In F12 calculations of electron correlation, a factor $f=-e^{-\gamma r_{12}}/\gamma$ describes how two electrons at distance $r_{12}$ avoid each other. An auxiliary basis can represent $f$ only as a sum of angular waves, Legendre polynomials in $\cos\theta$, cut off at some order $L$. Here that sum is computed for two electrons held 0.5 Å from a nucleus, with $\gamma=2$ Å$^{-1}$.

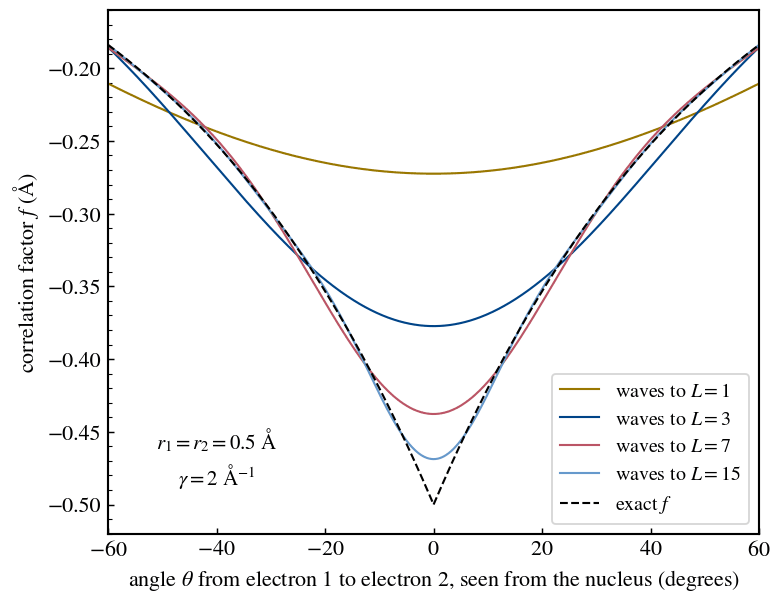

The horizontal axis is the angle $\theta$ between the electrons, from −60° to 60°; the vertical axis is $f$ in Å. All curves are mirror-symmetric valleys centred on 0°, where the electrons meet. The exact factor, dashed black, falls ever more steeply from about −0.18 at the edges to a sharp point at −0.50.

The four solid curves have rounded bottoms. Olive ($L=1$) is a shallow bowl reaching only −0.27. Blue ($L=3$) reaches −0.38 and salmon ($L=7$) −0.44. Light blue ($L=15$) reaches −0.47 and visibly leaves the dashed flanks only near the tip.

Follow each solid curve outward from 0° to its first crossing with the dashed one. This angle measures how wide the rounded region is: about 43° for olive, 23° for blue, 12° for salmon and 6° for light blue. Each doubling of $L+1$, from 2 to 4, 8 and 16, roughly halves it. The gap at 0° shrinks in step, from 0.23 to 0.12, 0.06 and 0.03 Å. If this continues, a gap of 0.005 Å, 1% of the depth, needs $L$ near 100.

Raising $L$ thus narrows the rounded region, but never sharpens it to a point: a finite sum of these smooth waves is always flat at 0°. Kinetic energy depends on slope, so it suffers most from this. F12 methods can avoid the problem by splitting off the term containing $(df/dr_{12})^2=e^{-2\gamma r_{12}}$ and integrating it directly. The cusp's slope then enters exactly, and the auxiliary basis is left with quantities that converge faster in $L$.